\section{Landau Levels with Linear Spin--Orbit Coupling}

\subsection{Hamiltonian and result}

Consider a conduction electron of charge $-e$, with $e>0$, in a wurtzite crystal. The $c$ axis is the $z$ axis, and a uniform field $B>0$ points along it. The band-edge doublet is taken to transform like a spin $1/2$.

Symmetry selects the coupling that is linear in both the wave vector and the Pauli matrices. The sixfold rotations admit $\sigma_xk_x+\sigma_yk_y$, $\sigma_xk_y-\sigma_yk_x$ and $\sigma_zk_z$. The mirror operation $x\to-x$ reverses $k_x$, $\sigma_y$ and $\sigma_z$, so it excludes the first and the third. For $k_z=0$ the model Hamiltonian is therefore
\begin{equation}
H=\frac{\hbar^2}{m}\frac{k^2}{2}+\alpha(\sigma_xk_y-\sigma_yk_x)+\frac{Z}{2}\sigma_z,
\qquad Z=g\mu_BB,
\label{eq:H}
\end{equation}
with $k^2=k_x^2+k_y^2$, in-plane effective mass $m$, and $g$ the factor for a field along $c$. In the field, $\hbar\mathbf{k}=\mathbf{p}+e\mathbf{A}$ with $\nabla\times\mathbf{A}=B\hat{\mathbf{z}}$, which gives
\begin{equation}
[k_x,k_y]=-\frac{i}{\ell^2},\qquad \ell^2=\frac{\hbar}{eB},\qquad
\omega_c=\frac{eB}{m},\qquad \hbar\omega_c=\frac{\hbar^2}{m\ell^2}.
\label{eq:comm}
\end{equation}
The levels to be derived are
\begin{equation}
E_0=\frac{\hbar\omega_c-g\mu_BB}{2},\qquad
E_{n,\pm}=n\hbar\omega_c\pm\sqrt{E_0^2+\frac{2n\alpha^2}{\ell^2}},
\quad n\ \text{a positive integer.}
\label{eq:levels}
\end{equation}

The linear Dresselhaus form $\beta(\sigma_xk_x-\sigma_yk_y)$ will be treated alongside. With $k_\pm=k_x\pm ik_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$ it equals $\beta(\sigma_+k_++\sigma_-k_-)$. A rotation through $\varphi$ about $z$ multiplies the two products by $e^{\pm2i\varphi}$, which differs from unity at $\varphi=\pi/3$. This form is thus forbidden in wurtzite with $c$ along $z$; it describes a model layer whose lower symmetry permits it. Replacing the $\alpha$ term in (\ref{eq:H}) by it will turn $g$ into $-g$ in (\ref{eq:levels}), and $\alpha^2$ into $\beta^2$.

\subsection{First derivation: squaring an operator}

Write the spin--orbit term as $\alpha\rho$, with $\rho=\sigma_xk_y-\sigma_yk_x$. Since $\sigma_x\sigma_y=i\sigma_z=-\sigma_y\sigma_x$,
\begin{equation}
\rho^2=k^2+i\sigma_z[k_x,k_y]=k^2+\frac{\sigma_z}{\ell^2}=\frac{2}{\ell^2}K,
\qquad K=\frac{\ell^2k^2}{2}+\frac{\sigma_z}{2}.
\label{eq:rho}
\end{equation}
Because $K$ is proportional to $\rho^2$, it commutes with $\rho$. It also commutes with $\sigma_z$. The kinetic energy is $\hbar\omega_c\ell^2k^2/2$, so
\begin{equation}
H=\hbar\omega_cK+Q,\qquad Q=\alpha\rho-E_0\sigma_z,\qquad [K,Q]=0.
\label{eq:split}
\end{equation}
The operators $\rho$ and $\sigma_z$ anticommute, and the cross terms in $Q^2$ cancel:
\begin{equation}
Q^2=E_0^2+\frac{2\alpha^2}{\ell^2}K.
\label{eq:Q2}
\end{equation}

The spectrum of $K$ follows from (\ref{eq:comm}). The operators $X=\ell k_y$ and $P=\ell k_x$ satisfy $[X,P]=i$. Hence $\ell^2k^2/2=(P^2+X^2)/2$ has the oscillator eigenvalues $\nu+1/2$, with $\nu$ a non-negative integer. The orbit-centre coordinates commute with $k_x$ and $k_y$, and states are counted per orbit-centre state. Then $K$ has the eigenvalue $n\geq1$ on a two-dimensional space, spanned by $\nu=n-1$ with spin up and $\nu=n$ with spin down. The eigenvalue $n=0$ belongs to one state, $\nu=0$ with spin down.

For $n\geq1$, (\ref{eq:Q2}) makes $Q^2$ a number on the two-dimensional space. The trace of $\sigma_z$ there is zero. The trace of $\rho$ vanishes too, because $\sigma_z\rho\sigma_z=-\rho$. The two eigenvalues of $Q$ therefore have opposite signs and equal size, and (\ref{eq:split}) gives $E_{n,\pm}$. For $n=0$, $\rho^2=0$ implies $\rho=0$ on this state, since $\rho$ is Hermitian. With $\sigma_z=-1$ one finds $Q=E_0$, a single level whose sign is fixed.

For the Dresselhaus form, put $\rho_D=\sigma_xk_x-\sigma_yk_y$. The same multiplication now gives
\begin{equation}
\rho_D^2=k^2-\frac{\sigma_z}{\ell^2}=\frac{2}{\ell^2}K_D,\qquad
K_D=\frac{\ell^2k^2}{2}-\frac{\sigma_z}{2},
\end{equation}
\begin{equation}
H_D=\hbar\omega_cK_D+\beta\rho_D+\frac{\hbar\omega_c+Z}{2}\sigma_z .
\end{equation}
The square of the last two terms is $(\hbar\omega_c+Z)^2/4+2\beta^2K_D/\ell^2$, and the trace argument is unchanged. The single state with $K_D=0$ has spin up and energy $(\hbar\omega_c+Z)/2$. These are the levels (\ref{eq:levels}) with $g\to-g$ and $\alpha^2\to\beta^2$.

\subsection{Second derivation: coupled differential equations}

Choose the Landau gauge $\mathbf{A}=(0,Bx,0)$ and the spinor $e^{iqy}(u,v)^T$. With $\xi=x/\ell+q\ell$ and $\partial=d/d\xi$, the operators become $k_x=-i\partial/\ell$ and $k_y=\xi/\ell$. Define
\begin{equation}
h=\frac{1}{2}(\xi^2-\partial^2),\qquad s=\frac{\alpha}{\ell},\qquad \alpha\neq0 .
\end{equation}
The eigenvalue equation $H\psi=E\psi$ then reads
\begin{equation}
\left(\hbar\omega_ch+\frac{Z}{2}-E\right)u+s(\xi+\partial)v=0,
\label{eq:up}
\end{equation}
\begin{equation}
\left(\hbar\omega_ch-\frac{Z}{2}-E\right)v+s(\xi-\partial)u=0 .
\label{eq:down}
\end{equation}
Solutions must be square integrable, with vanishing boundary terms in integrations by parts. If $v=0$, (\ref{eq:down}) forces $u\propto e^{\xi^2/2}$, which is not square integrable. So $v\neq0$.

To eliminate $u$, apply $s(\xi-\partial)$ to (\ref{eq:up}) and use
\begin{equation}
(\xi-\partial)h=(h-1)(\xi-\partial),\qquad (\xi-\partial)(\xi+\partial)=2\left(h-\frac{1}{2}\right) .
\end{equation}
Replacing $s(\xi-\partial)u$ by means of (\ref{eq:down}) leaves a fourth-order equation for $v$ alone:
\begin{equation}
\left[\left(\hbar\omega_c(h-1)+\frac{Z}{2}-E\right)\left(\hbar\omega_ch-\frac{Z}{2}-E\right)-2\left(h-\frac{1}{2}\right)s^2\right]v=0 .
\label{eq:fourth}
\end{equation}
Expand $v$ in the complete set of normalised Hermite functions $\phi_n(\xi)$, for which $h\phi_n=(n+1/2)\phi_n$. Each $\phi_n$ that occurs in $v$ requires
\begin{equation}
(n\hbar\omega_c-E_0-E)(n\hbar\omega_c+E_0-E)=\frac{2n\alpha^2}{\ell^2},
\label{eq:sec}
\end{equation}
or $(E-n\hbar\omega_c)^2=E_0^2+2n\alpha^2/\ell^2$.

For $n\geq1$ both roots are energies, because
\begin{equation}
v=\phi_n,\qquad u=\frac{E-n\hbar\omega_c-E_0}{s\sqrt{2n}}\,\phi_{n-1}
\label{eq:spinor}
\end{equation}
solves (\ref{eq:up}) and (\ref{eq:down}). This follows from $(\xi+\partial)\phi_n=\sqrt{2n}\,\phi_{n-1}$, $(\xi-\partial)\phi_{n-1}=\sqrt{2n}\,\phi_n$ and (\ref{eq:sec}).

For $n=0$, (\ref{eq:sec}) offers $E=\pm E_0$, but the differentiation used in the elimination may have added a root. Multiply (\ref{eq:down}) by $\phi_0$ and integrate. The $u$ term vanishes after integration by parts, since $(\xi+\partial)\phi_0=0$, and
\begin{equation}
(E_0-E)\int_{-\infty}^{\infty}\phi_0v\,d\xi=0 .
\end{equation}
A solution containing $\phi_0$ thus has $E=E_0$, and $u=0$, $v=\phi_0$ is such a solution. This completes (\ref{eq:levels}).

With the Dresselhaus form the two equations are
\begin{equation}
\left(\hbar\omega_ch+\frac{Z}{2}-E\right)u+\frac{i\beta}{\ell}(\xi-\partial)v=0,
\end{equation}
\begin{equation}
\left(\hbar\omega_ch-\frac{Z}{2}-E\right)v-\frac{i\beta}{\ell}(\xi+\partial)u=0 .
\end{equation}
Set $v=i\tilde u$ and $u=\tilde v$. The pair $(\tilde u,\tilde v)$ then obeys (\ref{eq:up}) and (\ref{eq:down}) with $Z\to-Z$ and $\alpha\to-\beta$. Since the energies contain the square of the coupling, the change in the spectrum is again $g\to-g$ and $\alpha^2\to\beta^2$.

\subsection{Zero-field limit and a numerical model}

Let $B\to0$ while $k^2=2n/\ell^2$ is held fixed. Then $n\hbar\omega_c=\frac{1}{2}\hbar^2k^2/m$ and $E_0\to0$, so (\ref{eq:levels}) becomes $\frac{1}{2}\hbar^2k^2/m\pm|\alpha|k$, the two zero-field branches of (\ref{eq:H}).

For a model wurtzite semiconductor, assume $m/m_e=$ 0.2, $\alpha=$ 1~meV\,nm and $g=$ 2, where $m_e$ is the free-electron mass. At $B=$ 1~T the scales are $\ell=$ 25.7~nm, $\hbar\omega_c=$ 0.5788~meV and $g\mu_BB=$ 0.1158~meV. The single level lies at $E_0=$ 0.2315~meV. The other levels, in meV, are compared here with their values at $\alpha=0$:

\begin{center}
\begin{tabular}{ccccc}
$n$ & $E_{n,-}$ & $E_{n,-}(\alpha=0)$ & $E_{n,+}$ & $E_{n,+}(\alpha=0)$\\
\hline
1 & 0.3408 & 0.3473 & 0.8168 & 0.8104\\
2 & 0.9134 & 0.9261 & 1.402 & 1.389\\
3 & 1.486 & 1.505 & 1.987 & 1.968
\end{tabular}
\end{center}

The coupling lowers each $E_{n,-}$ and raises each $E_{n,+}$, because it adds a positive term under the root. In a model layer with the Dresselhaus form and the same $m$, $g$ and $B$, the single level lies at 0.3473~meV.

The plot below shows the single level and the $n=1$ pair of (\ref{eq:levels}) against the field, with $m$ and $g$ as in the wurtzite model but a stronger coupling, $\alpha=$ 6~meV\,nm, and the pair at $\alpha=0$ for comparison. The coupling pushes the pair apart and bends both levels away from straight lines. It places $E_{1,-}$ below $E_0$ at low fields, and the two cross near 1.6~T.

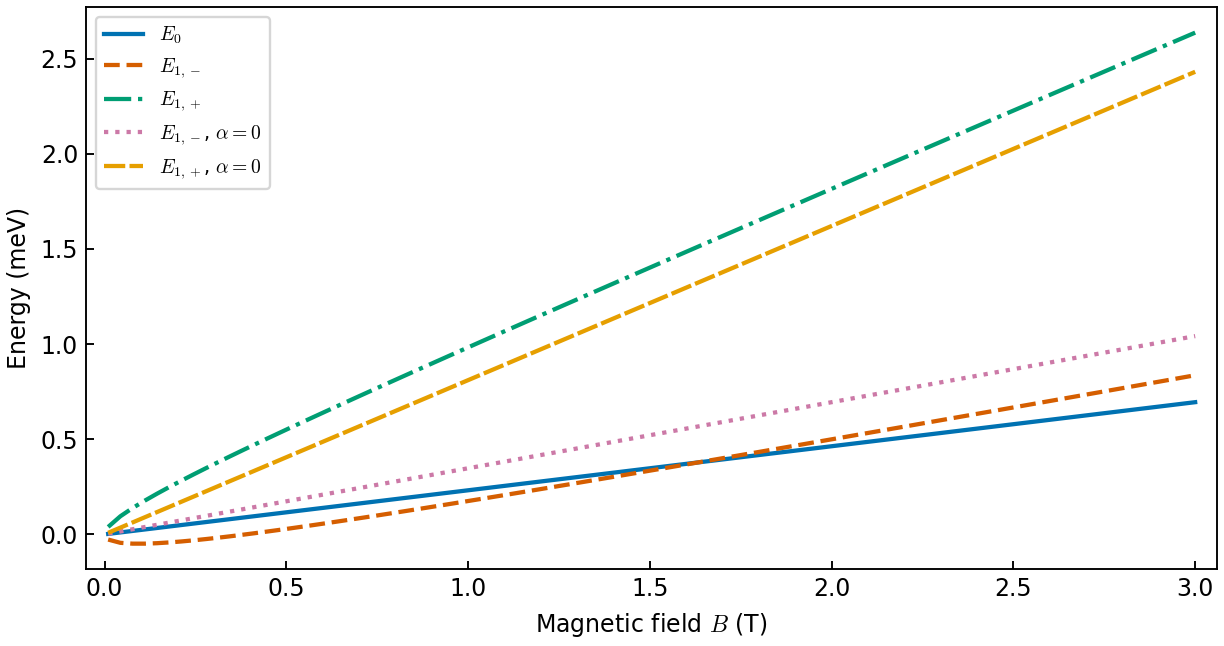

\subsection{What each route assumes}

Both routes assume a uniform field along $z$, an unbounded plane, an isotropic parabolic in-plane mass, a Zeeman term proportional to $\sigma_z$, and one of the two linear couplings at a time. Neither treats the coupling as small.

The first route fixes no gauge. It uses the commutator (\ref{eq:comm}), the oscillator spectrum of a canonical pair, and the anticommutation of $\rho$ with $\sigma_z$. The square gives the size of the eigenvalues of $Q$, and the trace supplies their signs. It holds for $\alpha=0$ as well.

The second route fixes the Landau gauge and takes $\alpha\neq0$. It uses square integrability, vanishing boundary terms and the completeness of the Hermite functions. Its elimination step requires the separate test of the $n=0$ root, and it yields the spinors (\ref{eq:spinor}) together with the energies.